A thin metal film lies on a thick silicon wafer at 350 °C, free of stress. As the two cool together, the metal tries to shrink more than the silicon, but it is bonded to the wafer and cannot. Each degree of cooling therefore stretches it a little further. At the same time its atoms can diffuse, mostly along the boundaries between its grains, and their rearrangement lets the stress fade. This slow yielding is called *diffusional creep*. The figure shows both effects, calculated for a film with properties close to those of copper. We shall follow film B, the light blue curve, from right to left.

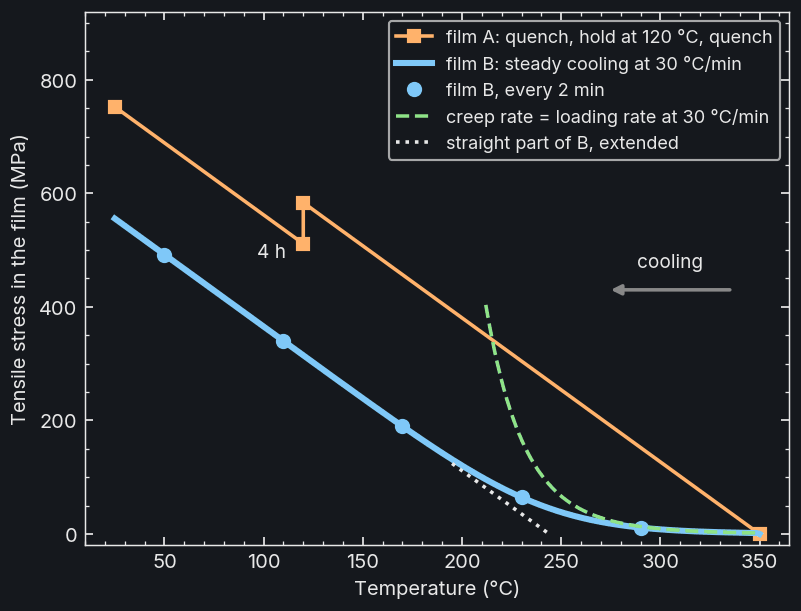

Start at the cold end, where the curve is straight. Between the dots at 110 °C and 50 °C, the stress grows by about 150 MPa in 60 °C, or 2.5 MPa per degree. This is the full price of cooling, with no noticeable relief from creep.

Now apply that price to the first two minutes, from 350 °C to the dot at 290 °C. This is also a drop of 60 °C, so another 150 MPa has been loaded onto the film. Yet the dot sits at only about 10 MPa, so creep has removed some 140 MPa. Compare film A, which was cooled too fast to creep on the way and then held at 120 °C. The short vertical step in its orange line is all that creep achieved there in four hours: about half as much, although the stress driving it was far higher. Diffusion needs heat much more than it needs time.

What happens to film B between these two regimes? The green dashed curve marks the stress at which creep would remove stress exactly as fast as cooling adds it. While the film is hot, the blue curve keeps close to this balance. But as the atoms slow down, an ever larger stress is needed to keep the balance, and the green curve turns upward. The film cannot follow for long, because its stress can never rise by more than 2.5 MPa per degree. The curves part, creep fades away, and from then on nearly every degree of cooling leaves its full mark.

The dotted line condenses this history into a single number. It extends the straight part of the blue curve back to zero stress. Read the temperature where it arrives and call it $T_\mathrm{f}$. The cold film behaves as if it had been free of stress at $T_\mathrm{f}$ and had never crept since:

$$\sigma \approx (2.5\ \text{MPa/°C})\,(T_\mathrm{f}-T)$$

Here $\sigma$ is the stress and $T$ the temperature of the film. Put in your reading and $T = 25$ °C, and you should land close to the left end of the blue curve.

Nothing special happens to the metal at $T_\mathrm{f}$; the blue curve passes smoothly through that region. Nor is $T_\mathrm{f}$ the temperature at which cooling began. Had film B started from 320 °C or from 400 °C, it would have settled onto the green curve within seconds and arrived at room temperature with practically the same stress. The hot part of its past is erased.

What the film does remember is how fast it was cooled. Suppose we halve the cooling rate. Stress is then added half as fast, so half the stress is enough for balance, and every point of the green curve drops to half its height. Near the parting of the curves, this amounts to sliding the green curve towards lower temperatures. You can measure the slide on the figure: the green curve climbs from 100 to 200 MPa over about 15 °C. So $T_\mathrm{f}$ falls by about 15 °C, and the cold film carries roughly $15 \times 2.5 \approx 38$ MPa less. Doubling the cooling time buys only this modest relief.

In this calculation, diffusion is the film's only way to relax. A real copper film can also deform by slip, in which planes of atoms glide over one another, and this would hold down the highest stresses in the figure. The idea of a frozen-in state reaches well beyond metal films, however. Glass, too, keeps the structure it had when its atoms could no longer keep pace with the cooling, and slower cooling lets it follow to a lower temperature.

Cost: the run behind this took 0.03 s on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
